The green arrows in panel (b) don't mean that molecules fall apart below the threshold $E_0$, by tunnelling or otherwise. They also don't mean that grain 3 has been thrown away. Each one is a shortcut for a journey that still goes over the dashed line, and you can rebuild it from the arrows in panel (a).

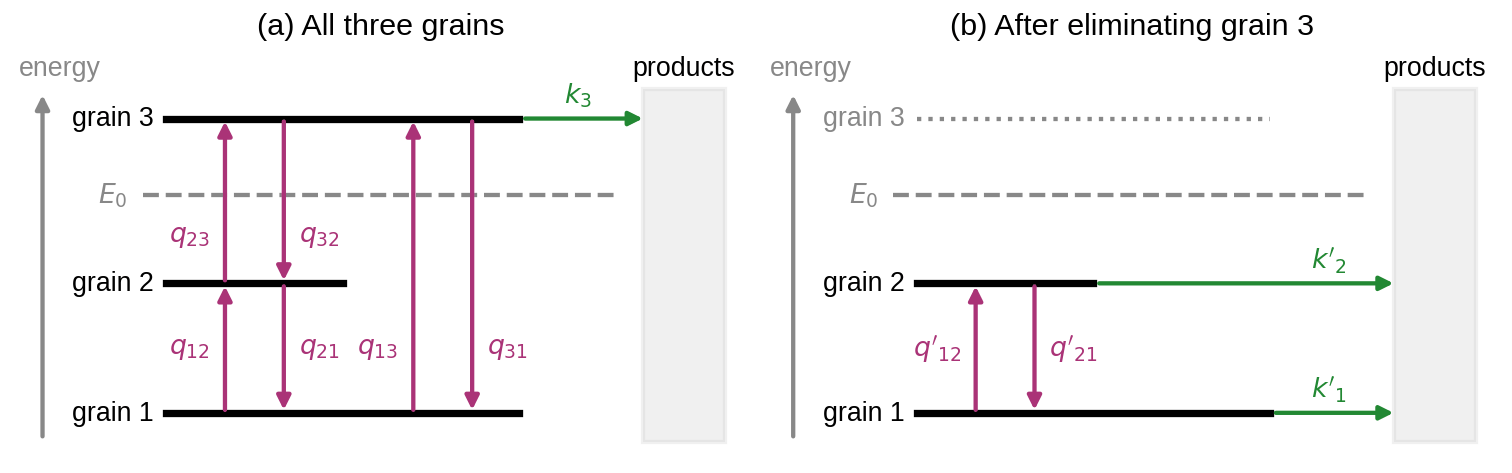

The sketch shows three energy ranges ("grains") of one molecule. A purple arrow $q_{ij}$ is the rate of collisional jumps from grain $i$ to grain $j$. The green $k_3$ is the dissociation rate of grain 3, the only grain here with enough energy to react.

**Where $k'_2$ comes from**

Put your finger on grain 2 in panel (a) and find a way to the products that doesn't stop at grain 1. You have to go up first, at rate $q_{23}$. Once in grain 3, the molecule has several ways out, and only one is green. The chance that it takes that one is $k_3$ divided by the sum of all the exit rates, so

$$k'_2=q_{23}\,\frac{k_3}{q_{31}+q_{32}+k_3}.$$

For $k'_1$, replace $q_{23}$ by the rate of the long upward arrow.

The purple arrows in (b) have changed too, which is why they carry primes. $q'_{12}$ contains the direct jump plus the detour up to grain 3 and down to grain 2:

$$q'_{12}=q_{12}+q_{13}\,\frac{q_{32}}{q_{31}+q_{32}+k_3}.$$

Try tracing the detour hidden in $q'_{21}$ yourself. It uses one of the long arrows.

**A test that separates this from tunnelling**

Lower the pressure. Every purple rate in panel (a) is proportional to the collision frequency, while $k_3$ belongs to the isolated molecule and stays put. With no collisions, $q_{23}=0$ and so $k'_2=0$. Tunnelling from grain 2 would carry on without collisions. So although $k_3$ and $k'_2$ are both drawn in green, only the first is independent of pressure.

The formula even shows how the pressure dependence bends:

- **Low pressure:** $k_3$ dominates the denominator, so $k'_2\approx q_{23}$. Nearly every molecule lifted from grain 2 to grain 3 reacts, and $k'_2$ grows in proportion to pressure.
- **High pressure:** collisions usually bring the molecule back down before it reacts. The pressure then cancels between $q_{23}$ and $q_{31}+q_{32}$, and $k'_2$ levels off.

In between, take the pressure at which $q_{31}+q_{32}=k_3$. There $k'_2=q_{23}/2$. Double the pressure and, in terms of the old $q_{23}$, you get $2q_{23}\times\frac13=\frac23q_{23}$. Twice the collisions have raised this rate by a factor of only $4/3$. That is fall-off behaviour, inside a single arrow.

**Is anything lost with grain 3?**

Not if you also keep its time. Suppose you want the mean time to dissociation from each starting grain. A visit to grain 3 lasts $1/(q_{31}+q_{32}+k_3)$ on average. Panel (b) draws the detours as instant jumps, so the equations carry those visits in a separate term: each unit of time spent in grain 2 brings along an extra $q_{23}/(q_{31}+q_{32}+k_3)$ spent in grain 3. With that term included, the mean times for grains 1 and 2 are exact. The dotted line marks a grain whose effects have been moved elsewhere.

**Why bother?**

You can repeat the step: remove grain 2 and only grain 1 is left, with one green arrow. Look back at the formulas: they contain only sums, products and quotients of nonnegative rates. A full master equation has many more grains, and its dissociation rate can be tiny beside the collision rates. Subtracting large, nearly equal numbers would then bury the answer in rounding error. Here there is nothing to subtract.